# Franck–Condon rotational distribution from the bending function of the parent

A triatomic molecule absorbs light and breaks into an atom and a diatomic rotor. We derive the probability $P(j)$ that the rotor ends with rotational quantum number $j$ when no torque acts on it after the absorption. At each prompt, work out your answer before reading on.

## 1. Coordinates and premises

Atom 1 leaves, and atoms 2 and 3 form the rotor. The Jacobi vector $\mathbf r$ points from atom 2 to atom 3, and $\mathbf R$ points from the centre of mass of the rotor to atom 1. The Jacobi angle $\gamma$ between them runs from $0$ to $\pi$. The reduced masses are

$$m=\frac{m_2m_3}{m_2+m_3},\qquad \mu=\frac{m_1(m_2+m_3)}{m_1+m_2+m_3}.$$

The angular momentum $\hat{\mathbf j}$ of the rotor and the orbital angular momentum $\hat{\mathbf l}$ of the relative motion are measured in units of $\hbar$. Angles in formulas are in radians.

1. **Rigid, structureless rotor.** The length $r$ is fixed, and electronic orbital and spin angular momenta are left out. The nuclei move on one potential surface before the absorption and on another after it.
2. **Zero total angular momentum.** $\hat{\mathbf J}=\hat{\mathbf j}+\hat{\mathbf l}$ is zero in both states. The angular momentum of the photon is left out.
3. **No exit-channel torque.** The upper potential $V(R)$ is independent of $\gamma$ and falls monotonically to a constant at large $R$.
4. **Sudden excitation with a constant transition amplitude.** The normalised wavepacket on the upper surface at $t=0$ is a copy of the parent's nuclear wavefunction. $P(j)$ counts all fragments, whatever their translational energy.
5. **Separable, narrow, harmonic bend.** The parent's wavefunction is a radial function centred at $R_e$ times a bending function. The latter is the ground state of a harmonic well centred at $\gamma_e$, with $R$ frozen at $R_e$. The standard deviation $s$ of its probability density obeys $s\ll\sin\gamma_e$, and its tails near and beyond $\gamma=0$ and $\gamma=\pi$ are neglected.

A further condition, on the size of $j$, enters in Section 6.

## 2. The Hamiltonian for zero total angular momentum

In the centre-of-mass frame the kinetic energy is a radial term plus two angular terms:

$$\hat T=-\frac{\hbar^2}{2\mu}\frac1R\frac{\partial^2}{\partial R^2}R+\frac{\hbar^2\hat{\mathbf l}^2}{2\mu R^2}+B\,\hat{\mathbf j}^2,\qquad B=\frac{\hbar^2}{2mr^2}.$$

> **Predict.** What does $J=0$ imply for the two angular terms, and how many angles does the wavefunction need?

For a state $\Psi$ with $J=0$, each Cartesian component obeys $\hat l_a\Psi=-\hat j_a\Psi$. The two operators act on different coordinates and commute, so

$$\hat l_a^2\Psi=-\hat j_a\hat l_a\Psi=\hat j_a^2\Psi .$$

We may therefore replace $\hat{\mathbf l}^2$ by $\hat{\mathbf j}^2$. A state with $J=0$ is also unchanged by an overall rotation, so it is a function of $R$ and the single angle $\gamma$. With the polar axis along $\mathbf R$,

$$\hat{\mathbf j}^2\Psi=-\frac{1}{\sin\gamma}\frac{\partial}{\partial\gamma}\left(\sin\gamma\,\frac{\partial\Psi}{\partial\gamma}\right).\tag{1}$$

The volume element contains $R^2\sin\gamma$. We absorb it by writing

$$\Psi=\frac{F(R,\gamma)}{R\sqrt{\sin\gamma}},\qquad \int_0^\infty\! dR\int_0^\pi\! d\gamma\,|F|^2=1 .$$

With a prime for $\partial/\partial\gamma$, the product rule gives

$$R\sin\gamma\,\Psi'=\sqrt{\sin\gamma}\,\left(F'-\tfrac12F\cot\gamma\right),$$

$$R\,(\sin\gamma\,\Psi')'=\sqrt{\sin\gamma}\,\left[F''+\left(\frac{1}{2\sin^2\gamma}-\frac{\cot^2\gamma}{4}\right)F\right].$$

Using $\cot^2\gamma=1/\sin^2\gamma-1$, we find that $\hat{\mathbf j}^2$ acts on $F$ as the operator $\hat\Lambda$ in the upper-state Hamiltonian

$$\hat H=-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial R^2}+V(R)+\left(\frac{\hbar^2}{2\mu R^2}+B\right)\hat\Lambda,\qquad \hat\Lambda=-\frac{\partial^2}{\partial\gamma^2}-\frac14-\frac{1}{4\sin^2\gamma}.\tag{2}$$

The regular eigenfunctions of (1) are the spherical harmonics $Y_{j0}$, with eigenvalues $j(j+1)$. The corresponding eigenfunctions of $\hat\Lambda$ are

$$\Theta_j(\gamma)=\sqrt{2\pi\sin\gamma}\;Y_{j0}=\sqrt{k\sin\gamma}\;\mathcal P_j(\cos\gamma),\qquad k=j+\tfrac12,\tag{3}$$

where $\mathcal P_j$ is the Legendre polynomial. They form a complete orthonormal set on $0\le\gamma\le\pi$ with the measure $d\gamma$. Since $j(j+1)=k^2-\tfrac14$, their eigenvalue equation reads

$$\Theta_j''+q^2(\gamma)\,\Theta_j=0,\qquad q^2(\gamma)=k^2+\frac{1}{4\sin^2\gamma}.\tag{4}$$

## 3. Propagating the wavepacket

> **Predict.** The term $\hbar^2\hat\Lambda/(2\mu R^2)$ contains both coordinates. Can it move population from one $j$ to another while the fragments separate?

Expand the wavepacket as

$$F(R,\gamma,t)=\sum_{j=0}^\infty f_j(R,t)\,\Theta_j(\gamma).$$

Insert this in $i\hbar\,\partial F/\partial t=\hat HF$, multiply by one of the $\Theta_j$ and integrate over $\gamma$. The operator $\hat\Lambda$ is diagonal in this basis, whatever function of $R$ multiplies it. By premise 3 the potential is diagonal too, because

$$\int_0^\pi\Theta_{j}\,V(R)\,\Theta_{j'}\,d\gamma=V(R)\,\delta_{jj'} .$$

Each channel therefore obeys its own equation:

$$i\hbar\frac{\partial f_j}{\partial t}=\hat H_jf_j,\qquad \hat H_j=-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial R^2}+V(R)+j(j+1)\left(\frac{\hbar^2}{2\mu R^2}+B\right).\tag{5}$$

Each $\hat H_j$ is Hermitian, so

$$\frac{d}{dt}\langle f_j|f_j\rangle=\frac{1}{i\hbar}\left(\langle f_j|\hat H_jf_j\rangle-\langle\hat H_jf_j|f_j\rangle\right)=0 .$$

The answer is no: the centrifugal term changes the radial motion within a channel and leaves the population of that channel constant. The potential in (5) falls monotonically and holds no bound state, so the whole population reaches large $R$ and is counted as fragments with quantum number $j$.

We may thus evaluate the final populations at $t=0$. By premises 4 and 5, $F(R,\gamma,0)=u(R)\,g(\gamma)$, with both factors normalised and $g$ real. Then $f_j(R,0)=a_j\,u(R)$, and

$$P(j)=a_j^2,\qquad a_j=\int_0^\pi g(\gamma)\,\Theta_j(\gamma)\,d\gamma .\tag{6}$$

This is the Franck–Condon mapping: the rotational distribution is the squared projection of the parent's bending function on the free-rotor states. Neither $u(R)$ nor the shape of $V(R)$ appears in it. Completeness of the $\Theta_j$ gives $\sum_jP(j)=1$.

## 4. The bending function

> **Predict.** Freeze $R$ at $R_e$. Which moment of inertia governs the bend: $mr^2$, $\mu R_e^2$, or a combination of the two?

The parent has the same kinetic energy as in (2), with the lower potential $V_g(R,\gamma)$ in place of $V(R)$. At $R=R_e$ the coefficient of $\hat\Lambda$ is $\hbar^2/(2I)$, where

$$\frac1I=\frac{1}{\mu R_e^2}+\frac{1}{mr^2}.\tag{7}$$

The reciprocal moments add, because both Jacobi vectors turn when the angle changes at zero total angular momentum. Collecting the terms without derivatives gives the bending Hamiltonian

$$\hat H_b=-\frac{\hbar^2}{2I}\frac{d^2}{d\gamma^2}+U(\gamma),\qquad U=V_g(R_e,\gamma)-\frac{\hbar^2}{8I}\left(1+\frac{1}{\sin^2\gamma}\right).$$

The harmonic well of premise 5 is this $U$. With $x=\gamma-\gamma_e$ and the energy measured from the minimum, $U=\tfrac12I\omega^2x^2$, which defines the bending frequency $\omega$.

Try $g\propto e^{-x^2/(4s^2)}$, for which

$$g''=\left(\frac{x^2}{4s^4}-\frac{1}{2s^2}\right)g .$$

The terms in $x^2$ cancel in $\hat H_bg$ when $\hbar^2/(8Is^4)=I\omega^2/2$. The remaining constant is the eigenvalue $\hbar^2/(4Is^2)=\hbar\omega/2$. The function has no node, so it is the ground state:

$$g(\gamma)=(2\pi s^2)^{-1/4}\exp\left[-\frac{(\gamma-\gamma_e)^2}{4s^2}\right],\qquad s^2=\frac{\hbar}{2I\omega}.\tag{8}$$

In this convention $s^2$ is the variance of the probability density $g^2$. The amplitude $g$ has the factor $4s^2$ in its exponent, and the density has $2s^2$.

## 5. Doing the projection

> **Predict.** The function $g$ samples $\Theta_j$ in a narrow window around $\gamma_e$. What does (4) say about $\Theta_j$ in that window, and which part of it survives the integration?

Freeze $q$ at $q_e=q(\gamma_e)$. Equation (4) then has constant coefficients, and the solution with the right value and slope at $\gamma_e$ is

$$\Theta_j(\gamma_e+x)\approx\Theta_j(\gamma_e)\cos q_ex+\Theta_j'(\gamma_e)\,\frac{\sin q_ex}{q_e}.$$

To justify this step, let $y(x)$ be the left side minus the right side. It obeys $y''+q_e^2y=-(q^2-q_e^2)\Theta_j$ and starts with zero value and slope. Variation of constants gives

$$y(x)=-\int_0^x\frac{\sin q_e(x-z)}{q_e}\,\left[q^2(\gamma_e+z)-q_e^2\right]\Theta_j(\gamma_e+z)\,dz .$$

The first factor is at most $|x-z|$ in magnitude. Since $dq^2/d\gamma=-\cos\gamma/(2\sin^3\gamma)$, the bracket is at most $|z|/(2\min\sin^3\gamma)$. With $\int_0^x(x-z)z\,dz=x^3/6$,

$$|y|\le\frac{|x|^3}{12}\,\frac{\max|\Theta_j|}{\min\sin^3\gamma},$$

where the extremes are taken between $\gamma_e$ and $\gamma_e+x$. The Gaussian confines $x$ to values of order $s$. Relative to the amplitude of $\Theta_j$, the error is therefore of order $(s/\sin\gamma_e)^3$, which is small by premise 5.

The same premise lets us extend the integral in (6) over the whole $x$ axis. The sine term is odd and drops out. For the cosine term, complete the square:

$$-\frac{x^2}{4s^2}+iq_ex=-\frac{(x-2is^2q_e)^2}{4s^2}-s^2q_e^2 .$$

The integrand is analytic and decays at both ends, so the contour can be shifted by $2is^2q_e$. Taking the real part,

$$\int_{-\infty}^{\infty}e^{-x^2/(4s^2)}\cos(q_ex)\,dx=2\sqrt\pi\,s\,e^{-s^2q_e^2}.$$

Multiply by $(2\pi s^2)^{-1/4}\,\Theta_j(\gamma_e)$ and square:

$$P(j)\approx2\sqrt{2\pi}\;s\;e^{-2s^2q_e^2}\;\Theta_j^2(\gamma_e).\tag{9}$$

This local formula separates a factor set by the width of the bend from the rotor's probability density at the equilibrium angle. Its derivation put no condition on $j$.

## 6. The rotor function at large j

Now add the condition

$$2k\sin\gamma_e=(2j+1)\sin\gamma_e\gg1 .$$

Between $\pi/2$ and $\gamma_e$ we have $\sin\gamma\ge\sin\gamma_e$, so $k^2$ dominates $q^2$ on this whole interval.

> **Predict.** In this limit $\Theta_j$ becomes a sinusoid of wavenumber $k$. Use the symmetry about $\gamma=\pi/2$ to find its phase.

The WKB solution of (4) has amplitude proportional to $q^{-1/2}$ and phase $\int q\,d\gamma$. It requires $|q'|/q^2\ll1$, which holds here because $|q'|/q^2\le1/(4k^3\sin^3\gamma)$. Expanding the square root gives $q\approx k+1/(8k\sin^2\gamma)$, so the amplitude is constant to leading order and

$$\int_{\pi/2}^{\gamma}q\,d\gamma\approx k\left(\gamma-\frac\pi2\right)-\frac{\cot\gamma}{8k}.$$

The last term is at most $1/(8k\sin\gamma)$ in magnitude, and we drop it under the same condition.

The Legendre polynomial has parity $(-1)^j$. Hence $\Theta_j$ is even about $\pi/2$ for even $j$ and odd for odd $j$. One expression covers both cases:

$$\Theta_j\approx C_j\cos\left[k\left(\gamma-\frac\pi2\right)+\frac{j\pi}{2}\right]=C_j\cos\left(k\gamma-\frac\pi4\right).$$

The phase $-\pi/4$ comes from $(j-k)\pi/2$ with $j-k=-\tfrac12$.

To fix $|C_j|$ for even $j$, match the value at $\pi/2$. By Stirling's formula,

$$|\mathcal P_j(0)|=2^{-j}\binom{j}{j/2}\approx\sqrt{\frac{2}{\pi j}},$$

so $|C_j|=\sqrt k\,|\mathcal P_j(0)|$ tends to $\sqrt{2/\pi}$. For odd $j$, match the slope. The derivative of $\mathcal P_j$ at zero argument is $j\,\mathcal P_{j-1}(0)$, so $k|C_j|=\sqrt k\,j\,|\mathcal P_{j-1}(0)|$, which gives the same limit. The sign of $C_j$ disappears on squaring:

$$\Theta_j^2(\gamma_e)\approx\frac2\pi\cos^2\left(k\gamma_e-\frac\pi4\right).\tag{10}$$

> **Predict.** Combine (9) and (10). What are the prefactor and the coefficient of $k^2$ in the exponent?

The exponential in (9) is $e^{-2s^2k^2}$ times $\exp[-s^2/(2\sin^2\gamma_e)]$. The second factor is independent of $j$ and tends to one for $s\ll\sin\gamma_e$. The constants combine to $2\sqrt{2\pi}\,s\cdot2/\pi=4s\sqrt{2/\pi}$. The result is

$$\boxed{P(j)\approx4s\sqrt{\frac2\pi}\;\exp\left[-2s^2\left(j+\tfrac12\right)^2\right]\cos^2\left[\left(j+\tfrac12\right)\gamma_e-\frac\pi4\right]}\tag{11}$$

It holds under premises 1 to 5 together with $(2j+1)\sin\gamma_e\gg1$. The last condition cannot be met at $j=0$, where its left side is at most one; that level is given by (6) or (9).

## 7. Envelope and interference

Write the rotor's cosine as the sum of two waves, $e^{\pm i(k\gamma-\pi/4)}$. One describes an opening angle and the other a closing angle. The real Gaussian projects on them with equal magnitudes and with the opposite phases $\pm(k\gamma_e-\pi/4)$.

The sum of the two squared magnitudes gives a smooth envelope $W(j)$, and the cross term gives an oscillation. With $2\cos^2(\theta-\pi/4)=1+\sin2\theta$, equation (11) becomes

$$P(j)\approx W(j)\left[1+\sin\big((2j+1)\gamma_e\big)\right],\qquad W(j)=2s\sqrt{\frac2\pi}\;e^{-2s^2k^2}.\tag{12}$$

> **Predict.** Does a stiffer bend give a broader or a narrower envelope? Is the envelope that of a rotor in thermal equilibrium?

A larger $\omega$ at fixed $I$ makes $s$ smaller by (8), and so makes the envelope broader. Since $k^2=j(j+1)+\tfrac14$, the envelope is an exponential of the rotational energy $E_j=Bj(j+1)$:

$$W(j)=W(0)\,e^{-E_j/(k_{\mathrm B}T_*)},\qquad k_{\mathrm B}T_*=\frac{B}{2s^2}=\frac{I}{mr^2}\,\frac{\hbar\omega}{2}.\tag{13}$$

Here $k_{\mathrm B}$ is Boltzmann's constant, and the last form follows from (8) and the definition of $B$. The parameter $T_*$ measures the zero-point motion of a single quantum state.

A linear rotor in thermal equilibrium has populations proportional to $(2j+1)\,e^{-E_j/(k_{\mathrm B}T)}$. The envelope has the Boltzmann factor but lacks the weight $2j+1$, because for a bent parent with $(2j+1)\sin\gamma_e\gg1$ the amplitude of $\Theta_j$ near $\gamma_e$ is independent of $j$, by (10). Thus $\ln W$ is linear in $E_j$, while $\ln[W/(2j+1)]$ is not.

Treating $k$ as continuous gives two checks:

$$\int_0^\infty W\,dk=1,\qquad B\int_0^\infty k^2\,W\,dk=\frac{B}{4s^2}=\frac{I}{mr^2}\,\frac{\hbar\omega}{4}.$$

The first shows that the envelope carries unit probability. In the second, $\hbar\omega/4$ is the mean kinetic energy of the harmonic ground state, and $I/(mr^2)$ is the rotor's share of $1/I$ in (7). On the envelope, the rotor keeps its share of the zero-point kinetic energy of the bend.

> **Predict.** Which levels are empty if $\gamma_e=\pi/2$? What happens to that pattern when $\gamma_e$ moves away from $\pi/2$?

Put $\gamma_e=\pi/2+\delta$. The angle $(2j+1)\pi/2$ has sine $(-1)^j$ and cosine zero, so the addition theorem turns (12) into

$$P(j)\approx W(j)\left[1+(-1)^j\cos\big((2j+1)\delta\big)\right].\tag{14}$$

For $\delta=0$ the odd levels are empty. This also follows directly from (6), since $g$ is then even about $\pi/2$ and $\Theta_j$ is odd.

For $\delta\ne0$ the alternation between even and odd levels is modulated. It first fades where $(2j+1)|\delta|=\pi/2$, and it is fully reversed where $(2j+1)|\delta|=\pi$. These two positions on the $j$ axis are

$$j_{\mathrm f}=\frac{\pi}{4|\delta|}-\frac12,\qquad j_{\mathrm r}=\frac{\pi}{2|\delta|}-\frac12 .$$

The width $s$ thus sets the envelope, and the angle $\gamma_e$ sets the oscillation.

## 8. Illustration: a model of OH from the Ã state of water

Consider $\mathrm{H_2O}\to\mathrm H+\mathrm{OH}$ through the $\tilde A$ state, starting from the bend ground state. Premises 1 to 5 are assumed for it, including the torque-free upper surface and a structureless OH rotor. The masses are given as $m_1=m_3=$ 1 amu and $m_2=$ 16 amu.

The assumed parameters are a length $r=$ 1 Å for both O–H bonds, an H–O–H angle $\alpha=$ 105°, and a bending quantum $\hbar\omega=$ 0.2 eV. All the results below belong to this model.

> **Predict.** Is the Jacobi angle $\gamma_e$ larger or smaller than the bond angle $\alpha$?

Put the oxygen atom at the origin with $\mathbf r$ along the polar axis. The centre of mass of OH lies on that axis at $d=r\,m_3/(m_2+m_3)$. The vector $\mathbf R$ then has the component $r\cos\alpha-d$ along the axis and $r\sin\alpha$ across it, so

$$R_e=\sqrt{r^2+d^2-2rd\cos\alpha},\qquad \cos\gamma_e=\frac{r\cos\alpha-d}{R_e}.$$

The shift by $d$ lowers the axial component and leaves the transverse one unchanged, so $\gamma_e$ is larger than $\alpha$. We obtain $R_e=$ 1.017 Å and $\gamma_e=$ 108.2°.

Equation (7) gives $I=$ 0.479 amu Å², and (8) gives $s=$ 0.148 rad. The ratio that premise 5 takes as small is $s/\sin\gamma_e=$ 0.155. The rotational constant is $B=$ 2.22 meV, so (13) gives $T_*=$ 591 K. With $\delta=$ 0.318 rad, the alternation fades at $j_{\mathrm f}=$ 2.0 and is reversed at $j_{\mathrm r}=$ 4.4.

> **Predict.** From these two positions, decide which low level lies close to the envelope, and which of the levels 3, 4 and 5 is suppressed.

The table compares the numerical integral (6), taken with the Gaussian (8), with the local formula (9), the closed form (11) and the envelope.

| $j$ | Integral (6) | Local (9) | Closed form (11) | Envelope $W$ |
|---|---|---|---|---|
| 0 | 0.3435 | 0.3436 | 0.4545 | 0.2331 |
| 1 | 0.0921 | 0.0922 | 0.0899 | 0.2136 |
| 2 | 0.1654 | 0.1654 | 0.1762 | 0.1794 |
| 3 | 0.2193 | 0.2194 | 0.2220 | 0.1381 |
| 4 | 0.0033 | 0.0033 | 0.0039 | 0.0974 |
| 5 | 0.1198 | 0.1198 | 0.1221 | 0.0630 |
| 6 | 0.0169 | 0.0169 | 0.0168 | 0.0373 |
| 7 | 0.0187 | 0.0187 | 0.0192 | 0.0203 |
| 8 | 0.0163 | 0.0163 | 0.0165 | 0.0101 |

The nine integrals add up to 0.995, and the local formula reproduces each of them to within 2 percent. The closed form differs from the integral by at most 0.011 in probability for $1\le j\le8$. At $j=0$, where its large-$j$ condition fails, it is too high by 0.111. That level supplies more than half of the excess in its column, which adds up to 1.121.

In the closed form, the level $j=2$ next to $j_{\mathrm f}$ has 0.98 times its envelope value. Near $j_{\mathrm r}$ the odd levels are favoured: $j=3$ and $j=5$ lie above the envelope, while destructive interference reduces $j=4$ to 0.040 times its envelope value.

The probability $P(j)$ from the integral (6) is plotted as points for $s=$ 0.148 rad and $\gamma_e=$ 108.2°, together with the envelope $W$ and the even and odd branches of the closed form (14), drawn for continuous $j$. The branches cross on the envelope at $j_{\mathrm f}$, and at $j_{\mathrm r}$ the even branch vanishes while the odd one reaches $2W$. The points alternate between the two branches and lie close to them except at $j=0$, where the large-$j$ condition fails.

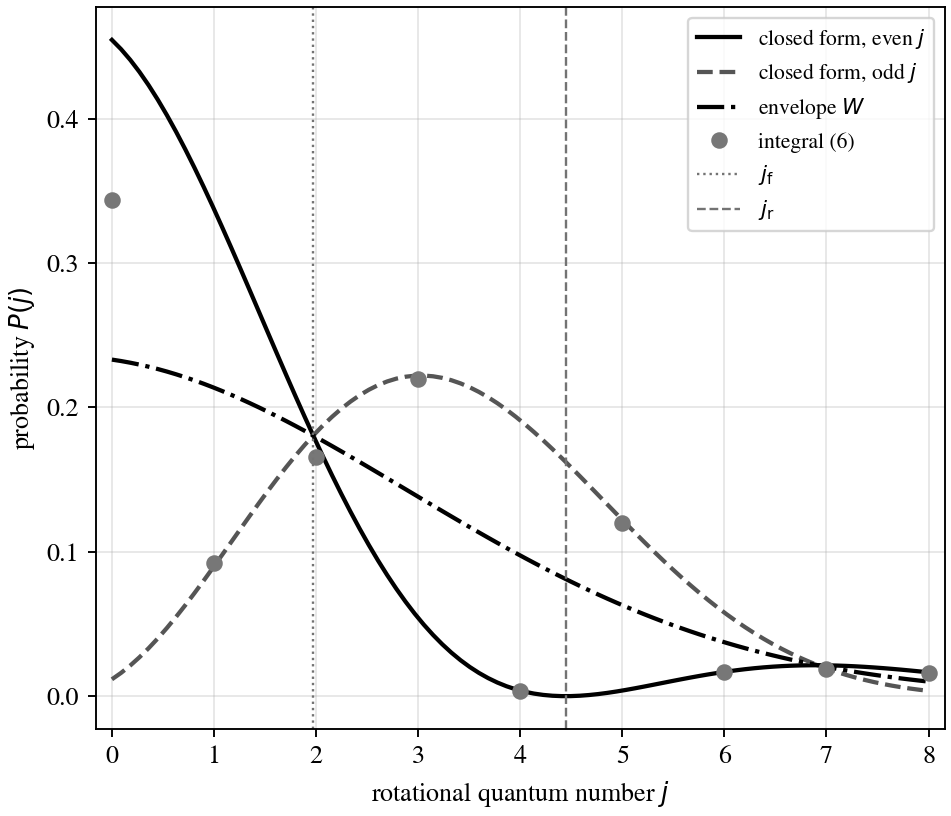

